\section*{Moli\`ere's multiple-scattering distribution from a single screening angle}

\subsection*{Problem}

A parallel beam of particles of charge $ze_0$, momentum $p$ and speed $v=\beta c$ crosses a foil of thickness $x$ that holds $N$ atoms of atomic number $Z$ per unit volume. Gaussian units are used, so that $e_0^2=\alpha\hbar c$. Euler's constant is $\gamma$, and $\psi=\Gamma'/\Gamma$. The model has four premises.

\begin{enumerate}
\item Collisions are independent and occur on atoms at random positions.
\item The momentum and speed are constant, and the path length is $x$.
\item Deflections are small. They add as vectors in the plane normal to the beam, and integrals over angle extend to infinity.
\item Each atom acts as a screened point nucleus, with the cross section per solid angle
\begin{equation}
\sigma(\chi)=\left(\frac{2zZe_0^2}{pv}\right)^2\frac{1}{(\chi^2+\chi_a^2)^2}
\label{eq:sigma}
\end{equation}
for a deflection $\chi$.
\end{enumerate}

The first Born approximation for the single Yukawa term $zZe_0^2e^{-r/a}/r$ has the form \eqref{eq:sigma}, with $\chi_0=\hbar/(pa)$ in place of $\chi_a$. The model keeps this form and fixes the screening angle by Moli\`ere's prescription,
\begin{equation}
\chi_a^2=\chi_0^2\left[c_1+c_2\left(\frac{zZ\alpha}{\beta}\right)^2\right],\qquad
a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{Z^{1/3}} .
\label{eq:chia}
\end{equation}
The coefficients $c_1=1.13$ and $c_2=3.76$ and the Thomas--Fermi radius $a$, with $a_0$ the Bohr radius, are assumed parameters of the model.

\begin{enumerate}
\item[(a)] Solve the transport equation by a Hankel transform.
\item[(b)] Find the transform in closed form and reduce the distribution to a family with one parameter $B$.
\item[(c)] Expand the distribution in $1/B$ and determine the nature of the series.
\item[(d)] Evaluate the first three coefficients and the large-angle tail.
\item[(e)] Compare the series with the unexpanded solution for protons of kinetic energy $T=10$ MeV in a nickel foil ($Z=28$, atomic mass 58.69 amu) of areal mass 0.005 g/cm$^2$.
\item[(f)] Compare the model with the statement for a general screening law.
\end{enumerate}

\subsection*{Solution (a): the transport equation}

Let $F(\theta,x)\,\theta\,d\theta$ be the probability that the total deflection lies in $d\theta$. In a layer $dx$ a particle is scattered into the direction $\boldsymbol\theta$ from $\boldsymbol\theta-\boldsymbol\chi$, or out of $\boldsymbol\theta$. Premises 1 to 3 give
\begin{equation}
\frac{\partial F(\boldsymbol\theta,x)}{\partial x}
=N\int d^2\chi\,\sigma(\chi)\left[F(\boldsymbol\theta-\boldsymbol\chi,x)-F(\boldsymbol\theta,x)\right].
\label{eq:transport}
\end{equation}
For an axially symmetric function the two-dimensional Fourier transform is the Hankel transform,
\begin{equation}
\tilde F(\eta)=\int_0^\infty\theta\,d\theta\,J_0(\eta\theta)F(\theta),\qquad
F(\theta)=\int_0^\infty\eta\,d\eta\,J_0(\eta\theta)\tilde F(\eta).
\end{equation}
It turns the convolution in \eqref{eq:transport} into a product:
\begin{equation}
\frac{\partial\tilde F}{\partial x}=-2\pi N\tilde F\int_0^\infty\chi\,d\chi\,\sigma(\chi)\left[1-J_0(\eta\chi)\right].
\end{equation}
The parallel beam has $\tilde F=1$ at $x=0$. Hence
\begin{equation}
\tilde F=e^{-\Omega(\eta)},\qquad
\Omega(\eta)=\int_0^\infty\chi\,d\chi\,W(\chi)\left[1-J_0(\eta\chi)\right],
\label{eq:Omega}
\end{equation}
where $W\chi\,d\chi$ is the mean number of collisions in $d\chi$:
\begin{equation}
W=2\pi Nx\,\sigma=\frac{2\chi_c^2}{(\chi^2+\chi_a^2)^2},\qquad
\chi_c^2=\frac{4\pi Nx\,z^2Z^2e_0^4}{(pv)^2}.
\label{eq:W}
\end{equation}
Since $\Omega(0)=0$, the distribution stays normalised. The mean number of all collisions is
\begin{equation}
\Omega_0=\int_0^\infty W\chi\,d\chi=\frac{\chi_c^2}{\chi_a^2}.
\end{equation}
For $\chi_a=0$ the mean number of collisions with $\chi>\chi_c$ is one, which gives $\chi_c$ its meaning. In that case, however, the integrand of \eqref{eq:Omega} behaves as $\chi_c^2\eta^2/(2\chi)$ near $\chi=0$, and $\Omega$ diverges. At least one screening parameter is therefore needed, and the model has one.

\subsection*{Solution (b): closed form and scaling}

Differentiate the standard integral
\begin{equation}
\int_0^\infty\frac{\chi J_0(\eta\chi)}{\chi^2+\chi_a^2}\,d\chi=K_0(\chi_a\eta)
\end{equation}
with respect to $\chi_a$. With $K_0'=-K_1$ for the modified Bessel functions, the same integral with the denominator squared equals $\eta K_1(\chi_a\eta)/(2\chi_a)$. The exponent is then
\begin{equation}
\boxed{\;\Omega=\Omega_0\left[1-sK_1(s)\right],\qquad s=\chi_a\eta .\;}
\label{eq:closed}
\end{equation}
Because $(sK_1)'=-sK_0<0$, it rises monotonically from $0$ to $\Omega_0$. The limit $e^{-\Omega_0}$ of $\tilde F$ is the Poisson probability of no collision and represents a delta function at $\theta=0$.

The ascending series of $K_1$ gives
\begin{equation}
\Omega=\Omega_0\sum_{k=0}^\infty\frac{(s^2/4)^{k+1}}{k!\,(k+1)!}
\left[\psi(k+1)+\psi(k+2)-\ln\frac{s^2}{4}\right].
\label{eq:series}
\end{equation}
With $\psi(1)+\psi(2)=1-2\gamma$, the term $k=0$ is
\begin{equation}
\frac{\chi_c^2\eta^2}{4}\left[b-\ln\frac{\chi_c^2\eta^2}{4}\right],\qquad
b=\ln\frac{\chi_c^2}{\kappa\chi_a^2},\qquad
\kappa=e^{2\gamma-1}=1.167.
\end{equation}
Introduce a number $B$, still free, and the scaled variables
\begin{equation}
u=\frac{\theta}{\chi_c\sqrt B},\qquad y=\chi_c\sqrt B\,\eta,\qquad t=\frac{y^2}{4}.
\end{equation}
The term $k=0$ becomes $(t/B)(b+\ln B-\ln t)$. Its part linear in $t$ has unit coefficient if
\begin{equation}
\boxed{\;B-\ln B=\ln\frac{\chi_c^2}{\kappa\chi_a^2}.\;}
\label{eq:B}
\end{equation}
The left side increases from $1$ as $B$ increases from $1$. We require $b>1$ and take the unique root with $B>1$.

Equation \eqref{eq:B} says that $\Omega_0B=\kappa e^B$. Consequently
\begin{equation}
\frac{s^2}{4}=\varepsilon t,\qquad \varepsilon=\frac{1}{\Omega_0B}=\frac{e^{-B}}{\kappa}.
\end{equation}
Using $\psi(2)+\psi(3)=5/2-2\gamma$ in the term $k=1$, we obtain at fixed $t$
\begin{equation}
\Omega=t-\frac{t\ln t}{B}+R,\qquad
R=\frac{\varepsilon t^2}{2B}\left(B+\frac32-\ln t\right)+O(\varepsilon^2).
\label{eq:R}
\end{equation}
Define $f$ by $f(u)\,u\,du=F\,\theta\,d\theta$ for the particles that have collided at least once. Subtracting the delta function leaves the convergent integral
\begin{equation}
f(u)=\int_0^\infty y\,dy\,J_0(uy)\left[e^{-\Omega}-e^{-\Omega_0}\right].
\label{eq:f}
\end{equation}
Both $\Omega_0$ and $\varepsilon$ are functions of $B$, so the shape of $f$ is fixed by this one number.

\subsection*{Solution (c): the series in $1/B$}

The terms $R$ and $e^{-\Omega_0}$ vanish faster than any power of $1/B$. Expanding $\exp(t\ln t/B)$ and using $y\,dy=2\,dt$ gives
\begin{equation}
\boxed{\;f(u)\sim f_0(u)+\frac{f_1(u)}{B}+\frac{f_2(u)}{B^2}+\dots\;}
\label{eq:moliere}
\end{equation}
with
\begin{equation}
f_n(u)=\frac{2}{n!}\int_0^\infty dt\,J_0(2u\sqrt t\,)\,e^{-t}(t\ln t)^n .
\label{eq:fn}
\end{equation}

To justify the expansion, split \eqref{eq:f} at some $t=t_1$. For $t>t_1$ the bracket lies between $0$ and $e^{-\Omega(t_1)}\Omega_0\,sK_1(s)$, because $\Omega$ increases and $1-e^{-d}\le d$ for $d=\Omega_0-\Omega$. With $|J_0|\le1$, $y\,dy=s\,ds/\varepsilon$ and $\int_0^\infty s^2K_1\,ds=2$, this part of the integral is at most
\begin{equation}
\Delta(t_1)=\frac{2\Omega_0}{\varepsilon}\,e^{-\Omega(t_1)}
\label{eq:bound}
\end{equation}
in magnitude. Choose $t_1=B^2$. The prefactor grows as $e^{2B}/B$, while $\Omega(t_1)=B^2-2B\ln B+o(1)$. Thus $\Delta$ falls faster than any power of $1/B$.

For $t<B^2$, the contribution of $R$ is bounded by $e^{-B}$ times a power of $B$. In the same range $(\ln t)/B\le2(\ln B)/B\le2/e$, so the Taylor remainder of $\exp(t\ln t/B)$ after order $n$ is at most
\begin{equation}
\frac{|t\ln t|^{n+1}}{(n+1)!\,B^{n+1}}\,e^{2t/e}.
\end{equation}
This is integrable against $e^{-t}$, since $2/e<1$. Extending the integrals of the retained terms to infinity changes them by exponentially small amounts. The error of \eqref{eq:moliere} after order $n$ is therefore $O(B^{-n-1})$, uniformly in $u$. The functions \eqref{eq:fn} are the asymptotic coefficients of the model to every order.

The series does not converge at $u=0$. For even $n$ the integrand of $f_n(0)$ is non-negative. Keeping the interval $n\le t\le n+1$ and using $n!\le e\,n^{n+1/2}e^{-n}$ gives
\begin{equation}
f_n(0)\ge\frac{2(\ln n)^n}{e^2\sqrt n}\qquad(n=2,4,\dots),
\end{equation}
so $f_n(0)/B^n$ is unbounded for every $B$. The series is to be truncated, whereas \eqref{eq:f} is finite as it stands.

\subsection*{Solution (d): the coefficients}

Put $w=u^2$. Expanding $J_0$, integrating term by term and applying Kummer's transformation gives
\begin{equation}
\begin{aligned}
G(\nu,w)&=\int_0^\infty dt\,t^\nu e^{-t}J_0(2\sqrt{wt}\,)
=\sum_{k=0}^\infty\frac{\Gamma(1+\nu+k)}{(k!)^2}(-w)^k\\
&=\Gamma(1+\nu)\,e^{-w}\,{}_1F_1(-\nu;1;w).
\end{aligned}
\label{eq:G}
\end{equation}
Each derivative with respect to $\nu$ supplies a factor $\ln t$, so $f_n=(2/n!)\,\partial_\nu^nG$ at $\nu=n$. For $n=0$ the result is the Gaussian
\begin{equation}
f_0=2e^{-u^2},\qquad\int_0^\infty f_0\,u\,du=1 .
\end{equation}
For $n\ge1$ the transform $e^{-t}(t\ln t)^n/n!$ vanishes at $t=0$. These terms therefore have $\int_0^\infty f_n\,u\,du=0$ and redistribute probability without changing its total.

For $n=1$ use ${}_1F_1(-1;1;w)=1-w$ and $\Gamma'(2)=1-\gamma$. At $\nu=1$ the derivative of the rising factorial $(-\nu)_k$ is $-1$ for $k=1$ and $(k-2)!$ for $k\ge2$. Hence
\begin{equation}
f_1=2e^{-w}\left[(1-\gamma)(1-w)-w+\sum_{k=2}^\infty\frac{w^k}{k(k-1)\,k!}\right].
\end{equation}
The exponential integral obeys $\operatorname{Ei}(w)-\gamma-\ln w=\sum_{k\ge1}w^k/(k\,k!)$. Comparison of coefficients shows that the sum in $f_1$ equals $(w-1)[\operatorname{Ei}(w)-\gamma-\ln w]+1+2w-e^w$. Thus
\begin{equation}
f_1=2e^{-w}(w-1)\left[\operatorname{Ei}(w)-\ln w\right]-2\left(1-2e^{-w}\right),
\label{eq:f1}
\end{equation}
with the limit $f_1(0)=2(1-\gamma)$.

For $n=2$, differentiate the power series in \eqref{eq:G} twice and use $\Gamma''=\Gamma(\psi^2+\psi')$:
\begin{equation}
f_2=\sum_{k=0}^\infty\frac{(k+1)(k+2)}{k!}\left[\psi(k+3)^2+\psi'(k+3)\right](-w)^k .
\end{equation}
On the axis this gives $f_2(0)=2[\psi(3)^2+\psi'(3)]$. A third derivative gives
\begin{equation}
f_3(0)=2\left[\psi(4)^3+3\psi(4)\psi'(4)+\psi''(4)\right]=5.943.
\end{equation}

For large $w$, insert $e^{-w}\operatorname{Ei}(w)\sim\sum_{k\ge0}k!/w^{k+1}$ in \eqref{eq:f1}. The constant and the term in $1/w$ cancel, leaving
\begin{equation}
f_1\sim\frac{2}{u^4}+\frac{8}{u^6},\qquad
\frac{f_1}{B}\,u\,du\to\frac{2\chi_c^2}{\theta^3}\,d\theta .
\end{equation}
The parameter $B$ has dropped out. The tail equals $W(\theta)\,\theta\,d\theta$ for $\theta\gg\chi_a$, the probability of a single Rutherford collision.

The fraction of particles beyond a given $u$ follows from \eqref{eq:f} and $\int_0^uu'J_0(u'y)\,du'=uJ_1(uy)/y$:
\begin{equation}
P(u)=1-e^{-\Omega_0}-u\int_0^\infty dy\,J_1(uy)\left[e^{-\Omega}-e^{-\Omega_0}\right].
\label{eq:P}
\end{equation}
To first order in $1/B$ it is
\begin{equation}
P(u)\simeq e^{-w}+\frac1B\left\{we^{-w}\left[\operatorname{Ei}(w)-\ln w\right]+e^{-w}-1\right\},
\label{eq:P1}
\end{equation}
since the expression in braces has the derivative $-f_1/2$ with respect to $w$ and vanishes at infinity.

\subsection*{Solution (e): protons in nickel}

For a proton $z=1$, and relativistic kinematics gives
\begin{equation}
pc=\sqrt{T(T+2m_pc^2)}=137.4\ \mathrm{MeV},\qquad
\beta=\frac{pc}{T+m_pc^2}=0.1448,
\end{equation}
so that $pv=19.89$ MeV. The areal mass divided by the atomic mass is $Nx=5.13 \times 10^{19}$ cm$^{-2}$. Equation \eqref{eq:W} then gives $\chi_c=5.15$ mrad.

The screening radius is $a=0.0154$ nm, so $\chi_0=0.0931$ mrad. With $zZ\alpha/\beta=1.41$, equation \eqref{eq:chia} gives $\chi_a=0.273$ mrad. This angle and the results that follow rest on the assumed screening and are those of the model:
\begin{equation}
\Omega_0=355,\qquad b=5.717,\qquad B=7.766,\qquad
\chi_c\sqrt B=14.34\ \mathrm{mrad}.
\end{equation}
The parameter of the remainder $R$ is $\varepsilon=3.63 \times 10^{-4}$.

The table compares the three-term sum $f_M=f_0+f_1/B+f_2/B^2$ with the unexpanded distribution $f$. The latter is found by quadrature of \eqref{eq:f}, with the exponent summed from \eqref{eq:series}. The quadrature stops at $y=18$, where \eqref{eq:bound} limits the omitted part to $4.9 \times 10^{-10}$. The last column is $\delta=f_M/f-1$.

\begin{center}
\small
\begin{tabular}{cccccccc}
\hline
$u$ & $\theta$ (mrad) & $f_0$ & $f_1$ & $f_2$ & $f_M$ & $f$ & $\delta$ (\%)\\
\hline
0 & 0 & 2 & $0.846$ & $2.49$ & $2.150$ & $2.169$ & $-0.85$\\
1 & $14.3$ & $0.736$ & $-0.528$ & $-0.636$ & $0.6572$ & $0.6548$ & $0.36$\\
2 & $28.7$ & $0.0366$ & $0.0782$ & $0.132$ & $0.04889$ & $0.04838$ & $1.06$\\
3 & $43.0$ & $2.47 \times 10^{-4}$ & $0.0455$ & $-0.0357$ & $0.005514$ & $0.005598$ & $-1.50$\\
4 & $57.4$ & $2.25 \times 10^{-7}$ & $0.0106$ & $0.00107$ & $0.001388$ & $0.001383$ & $0.36$\\
\hline
\end{tabular}
\end{center}

At each tabulated angle the three terms reproduce $f$ to within 3 percent. On the axis the difference is $f-f_M=0.0184$, and the first omitted term is $f_3(0)/B^3=0.0127$. Dropping $R$ from the exponent, over the same range of $y$, changes $f(0)$ by $0.0015$. This is less than a fifth of the difference, so most of the difference comes from truncating the series in $1/B$.

Beyond $u=3$, equation \eqref{eq:P} puts 1.93 percent of the protons, and the first-order formula \eqref{eq:P1} puts 1.95 percent. The Gaussian alone gives 0.0123 percent, which is too small by a factor of more than a hundred.

The reduced angle $u$ runs in the figure from the Gaussian core into the tail, at the fixed value $B=7.766$ of the nickel foil; the curve $f_0+f_1/B$ uses \eqref{eq:f1}, and the points are the unexpanded values of the table. Beyond $u\approx2$ the Gaussian falls far below the points, while the first-order curve follows them and approaches the single-collision law $2/(Bu^4)$ from above. The approach is slow: at $u=4$ the unexpanded $f$ is still 1.4 times this limit.

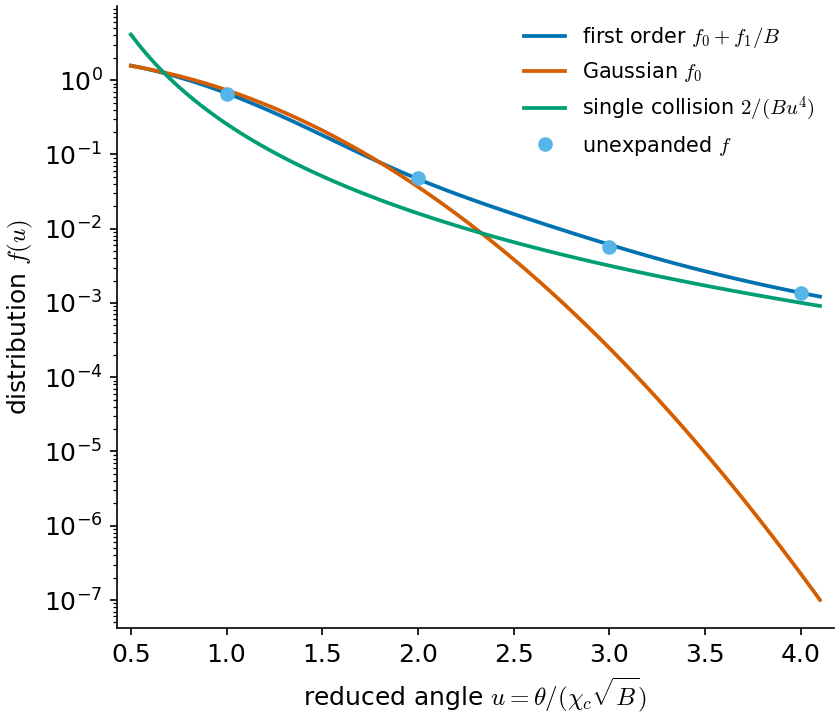

\subsection*{Solution (f): general screening}

Write a general collision law as $W=2\chi_c^2q(\chi)/\chi^4$. Let the screening factor $q$ be non-negative and bounded, with $q=O(\chi^4)$ at small angles and $1-q=O(\chi^{-2})$ at large angles. The model has $q_m=\chi^4/(\chi^2+\chi_a^2)^2$, for which
\begin{equation}
\int_0^\Lambda q_m\frac{d\chi}{\chi}
=\frac12\ln\left(1+\frac{\Lambda^2}{\chi_a^2}\right)-\frac{\Lambda^2}{2(\Lambda^2+\chi_a^2)} .
\end{equation}
For large $\Lambda$ this approaches $\ln(\Lambda/\chi_a)-1/2$. Define the screening angle of the general law by
\begin{equation}
\ln\chi_a=\lim_{\Lambda\to\infty}\left[\ln\Lambda-\frac12-\int_0^\Lambda q\,\frac{d\chi}{\chi}\right].
\label{eq:gen}
\end{equation}
Applied to $q_m$, this definition returns the parameter in \eqref{eq:sigma}. A general law and the model with the same $\chi_a$ therefore satisfy $\int_0^\infty(q-q_m)\,d\chi/\chi=0$. That zero may be subtracted from the difference of their exponents:
\begin{equation}
\Omega_q-\Omega=2\chi_c^2\int_0^\infty\frac{d\chi}{\chi^3}\,(q-q_m)
\left[1-J_0(\eta\chi)-\frac{\eta^2\chi^2}{4}\right].
\end{equation}
The bracket is $O(\eta^4\chi^4)$ for $\chi<1/\eta$ and at most $\eta^2\chi^2/4$ in magnitude beyond. Since $q-q_m=O(\chi^{-2})$, the difference is $O(\chi_c^2\chi_a^2\eta^4|\ln s|)$ for small $s$. At fixed $t$ this is $O(\varepsilon)$, the order of $R$. Every such law thus has the exponent $t-t\ln t/B$ up to terms of order $e^{-B}$, and its expansion gives the same functions $f_n$. The shape of $q$ enters the series through the single number \eqref{eq:gen}.

As an example take a sharp cutoff, with $q=0$ below an angle $\chi_m$ and $q=1$ above it. Equation \eqref{eq:gen} gives $\chi_m=\sqrt e\,\chi_a$. With the angles of part (e), this law has $\chi_c^2/\chi_m^2=130$ collisions on average, against $355$ in the model. At $t=1$, where $t-t\ln t/B=1$, its exponent is nevertheless $1.00003$, and that of \eqref{eq:closed} is $1.00022$.

If the $Z$ electrons of each atom are also counted, as unit charges that scatter by the same law, $Z^2$ in \eqref{eq:W} becomes $Z^2+Z$:
\begin{equation}
\chi_c^2=\frac{4\pi Nx\,z^2Z(Z+1)e_0^4}{(pv)^2}.
\end{equation}
Equations \eqref{eq:B}, \eqref{eq:moliere} and \eqref{eq:fn} keep their form. For the foil of part (e) this convention gives $B=7.807$ and $\chi_c\sqrt B=14.63$ mrad, a width larger by 2.0 percent. Its premise requires that electrons can deflect the projectile through the angles of the Rutherford tail. By two-body kinematics, a free electron at rest deflects a proton by at most $\arcsin(m_e/m_p)=0.545$ mrad, which is smaller than $\chi_c$. The single-collision tail of the protons therefore carries the factor $Z^2$ used in part (e).